Immersion plating: how much substrate does a deposit consume?

In immersion plating a dissolved metal M deposits on a solid substrate S, and the electrons for the deposit come from the dissolution of S itself. The quantity sought is the mean depth h_S of substrate consumed by a deposit of mean thickness h_M. The first calculation of it, in section 2, is wrong, and the later sections find its fault and mend it. At each line marked "Predict", settle on an answer before reading on.

1. Premises and two baths

Four premises define the problem.

P1. The plated piece is a connected conductor with no power supply attached, and it stores no net charge.

P2. There are no side reactions. The dissolution of S is the sole oxidation, and the deposition of M is the sole reduction.

P3. S and M are pure, compact solids with constant molar volumes V_S and V_M. They form no alloy or compound with each other. Every oxidised atom leaves the piece, and nothing but M is added to it.

P4. Thickness and depth are means over the same projected area A. Thus h_M is the deposited volume divided by A, and h_S is the dissolved volume divided by A. Both count as positive.

The valence z_M is the number of electrons taken up per atom deposited, and z_S is the number released per atom dissolved. The amounts deposited and dissolved, in moles, are n_M and n_S, and their ratio is r = n_S/n_M. The molar masses are μ_M and μ_S.

Each bath is defined by its species. In the gold bath, gold is supplied as the Au(I) cyanide complex [Au(CN)₂]⁻, and nickel leaves the substrate as Ni(II), written Ni²⁺. In the tin bath, tin is supplied as Sn(II), written Sn²⁺, and copper leaves as the complex [Cu(tu)ₚ]⁺. Here tu is the neutral ligand thiourea and p is the number of ligands per copper atom.

The molar volumes are assumed, round parameters of a model: 10 cm³/mol for gold, 6.5 cm³/mol for nickel, 16 cm³/mol for tin and 7 cm³/mol for copper. Every number that rests on them belongs to the model. The atomic masses are given as 196.97 amu for Au, 58.693 amu for Ni, 118.71 amu for Sn and 63.546 amu for Cu. Each molar mass is the atomic mass times the Avogadro constant.

Two test coupons, each of area A = 100 cm², represent the pads of a package substrate. The nickel coupon receives 80 nm of gold. The copper coupon receives 800 nm of tin, and its design allows a mean copper loss of at most 500 nm.

Predict: does the copper coupon stay within its allowance?

2. A wrong attempt

The following six lines reach a wrong answer. One of them introduces the fault, and the lines after it inherit it.

Line 1. Tin deposits by Sn²⁺ + 2e⁻ → Sn.

Line 2. Copper dissolves as a doubly charged ion, as nickel does in the gold bath: Cu → Cu²⁺ + 2e⁻.

Line 3. The electrons cancel when the two half-reactions are added, which gives Sn²⁺ + Cu → Sn + Cu²⁺. One copper atom leaves for each tin atom that arrives, so r = 1.

Line 4. The deposit contains n_Sn = A h_Sn/V_Sn = 0.500 mmol of tin. By line 3, the amount of copper dissolved is also 0.500 mmol.

Line 5. The mean depth is h_Cu = n_Cu V_Cu/A = h_Sn V_Cu/V_Sn = 350 nm. (Wrong.)

Line 6. This is less than the allowance of 500 nm, so the coupon passes. (Wrong.)

Predict: will a check of units, or a count of atoms and charges in line 3, expose the fault?

Neither will. Line 5 multiplies a length by a ratio of two molar volumes and so returns a length. The equation in line 3 has one tin atom, one copper atom and a charge of +2 on each side. The attempt is consistent with itself, so it has to be tested against information that it has not used.

3. The symptom: the mass changes in the wrong direction

Weigh the dry coupon before and after plating. By P3 its mass changes by the mass deposited minus the mass dissolved:

Δm = n_M μ_M − n_S μ_S = n_M (μ_M − r μ_S).   (1)

A positive Δm is a gain.

Predict: according to the wrong attempt, does the copper coupon gain or lose mass?

It gains. With r = 1, each copper atom is replaced by one heavier tin atom. The deposit weighs 59.4 mg, the attempt removes 31.8 mg of copper, and equation (1) predicts a gain of 27.6 mg.

Now take a made-up reading for this exercise: the balance shows a loss of 4.2 mg. The prediction has the wrong sign.

Predict: could a poor value of the tin thickness, of the area or of a molar volume account for the sign?

It could not. Those quantities enter equation (1) through n_M = A h_M/V_M, which is positive whatever values they take. The sign is set by the bracket, and the bracket vanishes at

r* = μ_M/μ_S.

The coupon gains mass for r < r* and loses mass for r > r*. For tin on copper r* = 1.87, a number that rests on the atomic masses and on no assumed volume. A loss of mass therefore means that more than 1.87 copper atoms leave per tin atom deposited, and r = 1 is excluded.

The size of the loss says more. Solving equation (1) for r gives

r = (n_M μ_M − Δm)/(n_M μ_S).   (2)

With Δm = −4.2 mg and the amount of tin from line 4, the result is r = 2.00. Two copper atoms leave for each tin atom that arrives.

4. The faulty line

Predict: each tin atom takes up two electrons, and two copper atoms leave to supply them. Which line does this contradict?

It contradicts line 2. Under P2 the two copper atoms share the two electrons, so the reading gives z_Cu = 2/r = 1.00. Line 2 assumed Cu(II), whereas copper leaves this thiourea bath's substrate as Cu(I).

The same valence follows from the definition of the bath, without any weighing. The charge of a complex is the oxidation state of its metal plus the charges of its ligands. Thiourea is neutral, so for [Cu(tu)ₚ]⁺

z_Cu + p × 0 = +1, which gives z_Cu = 1 for any p.

The solid metal has oxidation state zero, so this is also the number of electrons released per atom. The mended line 2 reads

Cu + p tu → [Cu(tu)ₚ]⁺ + e⁻.

Predict: what happens to the charge count of line 3 if its one-for-one ratio is kept but the product is replaced by the bath's own complex?

The equation becomes Sn²⁺ + Cu + p tu → Sn + [Cu(tu)ₚ]⁺, which is false: it has a charge of +2 on the left and +1 on the right. On the coupon, the tin needs 1 mmol of electrons, and the copper of line 4 supplies 0.500 mmol. Half of the electrons have no source. Line 3 passed the earlier count because it was balanced for a product that this bath does not form.

5. The mended derivation

Keep both valences as symbols until the end. Let j_a be the magnitude of the anodic current, which dissolves S, per unit projected area. Let j_c be the magnitude of the cathodic current, which deposits M, per unit projected area. Both may vary with position and with time. Write F for the Faraday constant.

In a time dt, a patch dA passes the anodic charge j_a dA dt. By Faraday's law this dissolves j_a dA dt/(z_S F) moles of S, and each mole occupies the volume V_S. Integrate over the area and the plating time, and call the total anodic charge Q_a = ∫∫ j_a dA dt. The same steps apply to the deposit, with Q_c = ∫∫ j_c dA dt. Dividing each volume by A, as P4 requires, gives

h_S = V_S Q_a/(z_S F A) and h_M = V_M Q_c/(z_M F A).   (3)

Predict: do the premises require j_a = j_c at every point, or something weaker?

They require something weaker. The piece is a conductor, so an electron released at one place can be taken up at another. By P1 the total rate of release equals the total rate of uptake, and by P2 these totals are ∫ j_a dA and ∫ j_c dA. Integration over time gives Q_a = Q_c. Since Q_a = z_S F n_S and Q_c = z_M F n_M,

z_S n_S = z_M n_M, so that r = z_M/z_S.   (4)

Predict: when the two expressions in (3) are divided, which valence ends up in the numerator?

The valence of the deposit does. The charge, the Faraday constant and the area cancel, and the result is

h_S/h_M = z_M V_S/(z_S V_M).   (5)

A larger z_M means that each deposited atom demands more electrons, so more substrate dissolves. A larger z_S means that each dissolved atom supplies more, so less dissolves. Equation (5) holds under P1 to P4 for any distribution of the currents over the area and any course in time, because these enter through Q_a and Q_c and cancel.

6. The tin bath, mended

With z_M = 2 and z_S = 1, equation (4) gives r = 2, and the reaction is

Sn²⁺ + 2Cu + 2p tu → Sn + 2[Cu(tu)ₚ]⁺.

Each side carries a charge of +2. Equation (5) gives h_Cu/h_Sn = 2V_Cu/V_Sn = 0.875 for the model, so 800 nm of tin consumes 700 nm of copper.

Predict: does the mended result remove the symptom?

It does. The dissolved copper now weighs 63.5 mg against 59.4 mg of tin. Equation (1) gives a loss of 4.19 mg, in agreement with the reading of 4.2 mg.

The verdict of line 6 is reversed: the copper loss exceeds the allowance by 200 nm. The thickest tin layer that respects the allowance is 571 nm, where the wrong attempt would have permitted 1143 nm.

The mean copper depth h_Cu from equation (5) is plotted against the tin thickness for both valences of copper, with the model volumes V_Cu = 7 cm³/mol and V_Sn = 16 cm³/mol held fixed. The wrong line has half the slope of the mended one, so it reaches the allowance at twice the tin thickness. The coupon's 800 nm lies between the two crossings, where the wrong attempt passes a coupon that in fact fails.

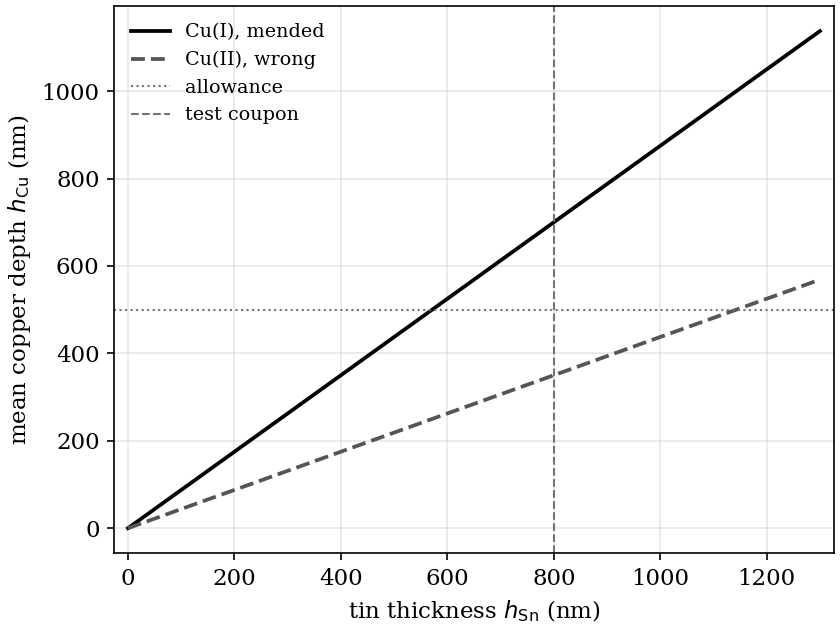

If no voids remain under the deposit, the mean surface of the pad rises by h_M − h_S. The mended rise is 100 nm and the wrong one is 450 nm. The attempt thus overstates the rise by a factor of 4.5, because the missing depth is compared with a small difference of two lengths.

7. The size of the error, and gold on nickel

Suppose that a calculation uses the valences z_M′ and z_S′ in place of the true z_M and z_S. Divide its version of equation (5) by the true one. For a given deposit thickness the molar volumes cancel, and the error factor is

E = (calculated h_S)/(true h_S) = (z_M′/z_M)(z_S/z_S′).   (6)

In the tin bath z_S′ = 2 stood in place of z_S = 1, so E = 1/2. The depth was too small by 50 %, whatever the molar volumes. In the model the shortfall is 350 nm.

Predict: what are z_M, z_S and r in the gold bath? Use the charge of the complex, with a charge of −1 on each cyanide ligand.

For [Au(CN)₂]⁻ the count is z_Au + 2 × (−1) = −1, so z_Au = 1. Nickel leaves as Ni²⁺, so z_Ni = 2 and r = 1/2. The reaction is

2[Au(CN)₂]⁻ + Ni → 2Au + Ni²⁺ + 4CN⁻,

with a charge of −2 on each side. Equation (5) becomes

h_Ni/h_Au = V_Ni/(2V_Au).

The model gives a ratio of 0.325, so 80 nm of gold consumes a mean depth of 26 nm of nickel.

This depth is a mean over the whole area. If the dissolution is confined to a fraction f of the area, the same volume comes out of the area fA, and the mean depth within that part is h_S/f. For an assumed fraction of 5 %, the depth there is 520 nm, which is greater than the thickness of the gold.

Predict: how large an error does the assumption of line 2, that the substrate leaves doubly charged, cause in the gold bath?

It causes none. Here z_S′ = z_S = 2, so E = 1. The reasoning of the wrong attempt gives the right depth for nickel, and a trial on the gold bath therefore cannot expose it.

The slip has a counterpart in this bath, however. Line 2 gave a complexed metal a higher valence than its complex holds, and in the gold bath the complexed metal is gold.

Predict: if gold is entered as Au(III), is the calculated nickel depth too large or too small, and by what factor?

It is too large, by a factor of 3. The wrong valence now stands in the numerator of equation (5), so the error runs opposite to that in the tin bath. A second way to go wrong is to copy the copper correction to nickel and set z_S′ = 1, which gives E = 2. For the model coupon with 80 nm of gold, equations (1) and (5) give these three outcomes.

Au(I) with Ni(II), correct: r = 1/2, nickel depth 26 nm, mass gain 13.4 mg.

Au(III) with Ni(II), wrong: r = 3/2, nickel depth 78 nm, mass gain 8.71 mg. The depth is too large by 52 nm, or 200 %.

Au(I) with Ni(I), wrong: r = 1, nickel depth 52 nm, mass gain 11.1 mg. The depth is too large by 26 nm, or 100 %.

Predict: would the sign of the mass change reveal either mistake?

It would not. For gold on nickel r* = μ_Au/μ_Ni = 3.36, and all three values of r lie below it, so all three predict a gain. To separate them by weighing, measure the amount of gold as well and use equation (2). The charge count also separates them. The Au(III) ratio, written with the bath's own species, gives the false equation 2[Au(CN)₂]⁻ + 3Ni → 2Au + 3Ni²⁺ + 4CN⁻, with a charge of −2 on the left and +2 on the right.

8. What the weighing establishes

Return to the tin bath and loosen its definition. Let a share φ of the dissolved copper atoms leave as Cu(II) and the rest as Cu(I). The mean valence is z_S = (1 − φ) + 2φ = 1 + φ, and equation (4) gives r = 2/(1 + φ).

Predict: how large can φ be if the coupon loses mass?

A loss requires r > μ_Sn/μ_Cu, which rearranges to φ < 2μ_Cu/μ_Sn − 1. Under P1 to P4, the sign of the reading thus limits the share of Cu(II) to less than 7.06 %, with no use of a molar volume.

Now relax P2 instead. Let a fraction η of the electrons released by the substrate deposit M, with 0 < η ≤ 1, and let the rest reduce a dissolved species that leaves no solid behind. Then Q_c = ηQ_a, and equation (3) gives

r = z_M/(η z_S) and h_S/h_M = z_M V_S/(η z_S V_M).   (7)

For side reactions of this kind, equation (5) is a lower bound on the depth consumed per deposit thickness.

Predict: can the wrong attempt be rescued by keeping Cu(II) and adding such a side reaction?

Its valence can be fitted to the reading, but its depth cannot. Equation (7) shows that the weighing fixes the product η z_S, so Cu(II) with η = 1/2 gives the same r = 2 as Cu(I) with η = 1. With η unknown, the weighing therefore does not identify the valence. The depth, however, follows from h_S/h_M = r V_S/V_M in both cases. It is 700 nm either way, and the coupon exceeds its allowance.

9. A last exercise

Restore P2. Another nickel coupon of area 100 cm² is plated in the gold bath, and a made-up analysis finds that it has released 3 mg of nickel.

Predict: what are the mean nickel depth and the mean gold thickness in the model, and which of the two would change if gold were entered as Au(III)?

The amount of nickel is its mass divided by μ_Ni, which gives n_Ni = 0.0511 mmol. The depth is h_Ni = n_Ni V_Ni/A = 33.2 nm, and no valence enters it. Equation (5), solved for the deposit, gives h_Au = 2h_Ni V_Au/V_Ni = 102 nm. Entering Au(III) would leave the nickel depth unchanged and give the wrong thickness h_Au = 34.1 nm. A valence error that multiplies the depth calculated from a deposit by E divides the deposit calculated from a depth by the same E, here 3.